Dear colleague,

A carbon hard mask etched in O₂ loses some depth after ignition because the wafer is still warming. For a long etch and a small initial temperature shortfall, the loss is

D = R∞ E ΔT τ / (kB T²),  with τ = ρ c d / h.

Here T is the steady absolute temperature of the wafer under plasma, and ΔT > 0 is the amount by which the wafer is colder than T at ignition. R∞ is the etch rate at T, E is the activation energy per reaction event, and kB is Boltzmann's constant. The wafer has density ρ, specific heat c and thickness d, and h is the heat-transfer coefficient to the chuck per unit area. The time t runs from ignition. The deficit D compares the real etch with one of equal duration te that runs at the rate R∞ from the start:

D(te) = R∞ te − z(te),

where z is the etched depth. A positive D means a shallower etch. D without an argument is the limit of D(te) for te much longer than τ.

THE MODEL

At wafer temperature x the carbon film etches at the rate

R(x) = A exp(−E/(kB x)),  R∞ = R(T).

The prefactor A holds the supply of oxygen and ions, and it is constant from t = 0. The film does not clear during the etch.

The wafer has one temperature throughout. The plasma delivers a constant heat flux q, and the chuck sits at a constant temperature Tc. Per unit area,

ρ c d dx/dt = q − h (x − Tc).

Setting the left side to zero gives the steady temperature T = Tc + q/h. With the shortfall θ = T − x, the right side becomes hθ and the left side becomes −ρ c d dθ/dt. Hence

dθ/dt = −θ/τ,  τ = ρ c d / h,  θ(0) = ΔT.

Both routes need the slope of the rate with temperature. Differentiating the Arrhenius law gives

R′(x) = R(x) E / (kB x²).

At the steady temperature this is R′(T) = R∞ E/(kB T²), so the claim can also be written D = R′(T) ΔT τ.

FIRST ROUTE: FOLLOW THE RATE IN TIME

Step 1. The equation for θ has the solution

θ(t) = ΔT exp(−t/τ).

The wafer temperature T − θ(t) therefore approaches T exponentially from below.

Step 2. Expand the rate about T. Taylor's theorem gives

R(T − θ) = R∞ − R′(T) θ + r(θ),  |r(θ)| ≤ M θ²/2.

M is the largest value of |R″| between T − Δ₀ and T, where Δ₀ is a fixed temperature drop smaller than T. The same M serves for every ΔT up to Δ₀, because R″ is continuous on that interval.

Step 3. Subtract the rate from R∞ and integrate over the etch:

D(te) = R′(T) ∫₀^te θ dt − ∫₀^te r(θ) dt.

The first integral is

∫₀^te ΔT exp(−t/τ) dt = ΔT τ [1 − exp(−te/τ)].

It is the area between the steady temperature and the warm-up curve, in kelvin seconds.

Step 4. Bound the second integral. The square of the shortfall decays twice as fast as the shortfall itself, so

∫₀^∞ θ² dt = ΔT² τ/2.

The remainder therefore contributes at most M ΔT² τ/4 in magnitude, whatever the duration of the etch. It is of second order in ΔT.

Step 5. Collect the first-order part:

D(te) = [R∞ E ΔT τ/(kB T²)] [1 − exp(−te/τ)] + terms of order ΔT².

For te much longer than τ the last bracket tends to 1, which leaves

D = R∞ E ΔT τ / (kB T²).

The deficit stops growing once the wafer is warm. A longer etch carries the same missing depth, and the missing fraction of its depth falls as 1/te.

SECOND ROUTE: USE TEMPERATURE AS THE CLOCK

This route does not solve for θ(t) and does not expand the rate along the warm-up. It adds up the depth lost in each slice of temperature, then traps the sum between two bounds.

Step 1. From the heat balance, the wafer crosses a slice of width dθ, at shortfall θ, in the time

dt = τ dθ/θ.

During that time the etch runs slow by R(T) − R(T − θ). The depth lost in the slice is

dD = τ S(θ) dθ,  S(θ) = [R(T) − R(T − θ)]/θ.

S(θ) is the slope of the chord that joins two points of the rate curve, one at the present temperature and one at the steady temperature.

Step 2. Add the slices from ΔT down to some small shortfall θ₁. The time needed is τ ln(ΔT/θ₁), which grows without limit as θ₁ goes to zero. The long etch is thus the limit θ₁ → 0. The chord slope tends to the finite value R′(T) in that limit, so the sum converges:

D = τ ∫₀^ΔT S(θ) dθ.

This expression holds for any ΔT smaller than T.

Step 3. Bound the chord slope. By the mean value theorem, S(θ) equals R′(x) at some temperature x between T − θ and T. The logarithmic derivative of R′ is

R″(x)/R′(x) = (E − 2 kB x)/(kB x²).

Let E be larger than 2 kB T. Then R′ rises with temperature all the way up to T, and

R′(T − ΔT) < S(θ) < R′(T)  for 0 < θ < ΔT.

Step 4. Integrate the inequality over θ and multiply by τ:

τ ΔT R′(T − ΔT) < D < τ ΔT R′(T).

Step 5. Divide by ΔT and let ΔT go to zero at fixed T. The left bound tends to τ R′(T) because R′ is continuous, and the right bound already has that value. The ratio D/ΔT is squeezed between them, so to first order

D = τ ΔT R′(T) = R∞ E ΔT τ / (kB T²).

The second route also gives the sign of the error. For E > 2 kB T the first-order formula is an upper bound on the deficit. The size of the next term follows from the chord slope, S(θ) = R′(T) − R″(T) θ/2 + …, whose integral is

D = τ [R′(T) ΔT − R″(T) ΔT²/4 + …].

Dividing by the first-order result gives the correction factor

1 − ΔT (E − 2 kB T)/(4 kB T²) + ….

WHAT EACH ROUTE ASSUMES

Both routes assume an Arrhenius rate with constant A and E, a film at the wafer temperature, and an etch much longer than τ. Both take ΔT to zero at fixed T to reach the first-order result.

The first route needs the temperature history θ(t), and the exponential is its specific premise. The heat balance enters as the source of that exponential and of the expression for τ. If you record a different warm-up curve with a finite area, Step 3 still gives the first-order deficit as R′(T) times the area ∫θ dt. The expansion also requires a bounded second derivative of the rate, which the Arrhenius law supplies at temperatures bounded away from zero.

The second route needs a heat balance in which the warming speed depends on the present temperature alone. The wafer must also warm steadily, so that each temperature is crossed once. The time history is not needed. The condition E > 2 kB T puts the two bounds in order. Without it, the smallest and largest values of R′ on the interval serve as bounds, and both tend to R′(T), so the first-order result stands.

This route also covers a relaxation towards T whose coefficient H varies with temperature. Let the balance be ρ c d dθ/dt = −H(θ) θ, with H continuous and positive. The slice time becomes ρ c d dθ/[H(θ) θ], and the same limit gives the first-order deficit with h replaced by H(0), the value at the steady temperature.

A MODEL WAFER IN NUMBERS

Take a steady temperature of 340 K and a wafer 0.8 mm thick. The remaining parameters are assumed for a model system: density 2.3 g/cm³, specific heat 700 J/(kg K), heat-transfer coefficient 200 W/(m² K), activation energy 0.2 eV and steady rate 5 nm/s. The results below belong to this model.

The thermal time is τ = 6.44 s. The condition of the second route is met, since 2 kB T = 0.0586 eV is smaller than E. The relative change of rate per kelvin, E/(kB T²), is 2.01 percent per kelvin.

For three starting shortfalls, the lower bound, the full integral of the second route and the first-order formula give these deficits:

ΔT = 5 K: lower bound 3.01 nm, full 3.18 nm, first order 3.23 nm
ΔT = 10 K: lower bound 5.58 nm, full 6.24 nm, first order 6.46 nm
ΔT = 20 K: lower bound 9.53 nm, full 12.0 nm, first order 12.9 nm

Each full value lies between its bounds, and the ratio of full to first-order deficit moves towards 1 as ΔT falls. At 10 K that ratio is 0.9651, while the correction factor through its first term gives 0.9645.

The plot below shows the three deficits against the starting shortfall ΔT, with T = 340 K, E = 0.2 eV, R∞ = 5 nm/s and τ = 6.44 s held fixed. The curves merge at small ΔT; as ΔT grows, the full deficit bends below the first-order line but stays much closer to it than to the lower bound.

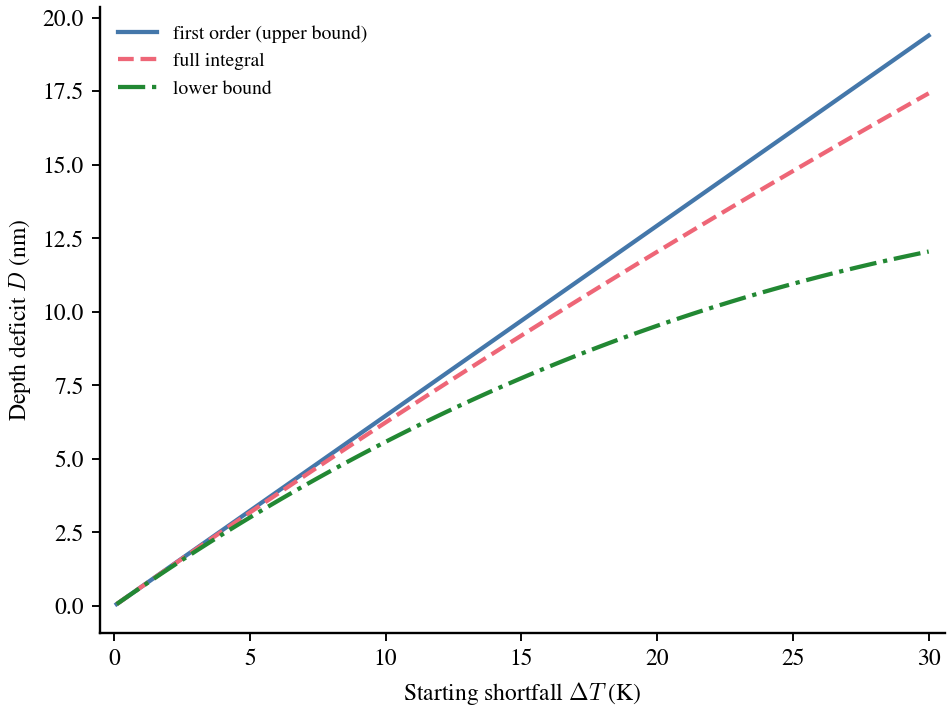

USING IT AT THE ETCHER

Divide the deficit by the steady rate to obtain a lost time:

δ = D/R∞ = E ΔT τ/(kB T²)  to first order.

A long etch then has the depth z = R∞ (te − δ). To reach the depth R∞ te, run the plasma for te + δ. In the model at ΔT = 10 K the first-order lost time is 1.29 s.

The lost time depends strongly on the thermal contact. If the wafer starts at the chuck temperature, then ΔT = q/h and

δ = E ρ c d q/(kB T² h²).

Suppose h is halved while q stays fixed, and the chuck is cooled so that T is unchanged. The first-order lost time becomes four times as long: the wafer starts twice as far below T and warms at half the relative speed.

You can also read δ from two long etches of the same film, started at the same ΔT. With depths z₁ and z₂ at times t₁ and t₂, the straight line through them crosses zero depth at

δ = (t₁ z₂ − t₂ z₁)/(z₂ − z₁).

Take made-up readings of 293.8 nm after 60 s and 593.8 nm after 120 s. The slope is 5 nm/s and the intercept is δ = 1.24 s. With the model's T and τ and the shortfall ΔT = 10 K, inverting the first-order formula gives

E = kB T² δ/(ΔT τ) = 0.192 eV.

Three errors of this estimate are considered here. The first comes from the expansion. For E > 2 kB T the true deficit lies below the first-order one, so exact readings from long etches return an activation energy that is too low.

The second comes from the depth readings. Differentiating the intercept gives

∂δ/∂z₁ = −z₂ (t₂ − t₁)/(z₂ − z₁)².

In this linear estimate, a first depth read 1 nm too high lowers δ by 0.396 s and the inferred E by 0.0612 eV. For these readings the depth error therefore moves E by more than the gap between the estimate and the model's 0.2 eV.

The third comes from the finite duration of the etches. After a time te the shortfall is ΔT exp(−te/τ), and the upper bound of the second route, applied from that point on, limits the deficit still to come to

τ R′(T) ΔT exp(−te/τ).

For the shorter etch this is 5.81 × 10⁻⁴ nm, which is smaller than the assumed reading error of 1 nm. In this example the depth measurement therefore limits the determination of E more than the remaining warm-up does.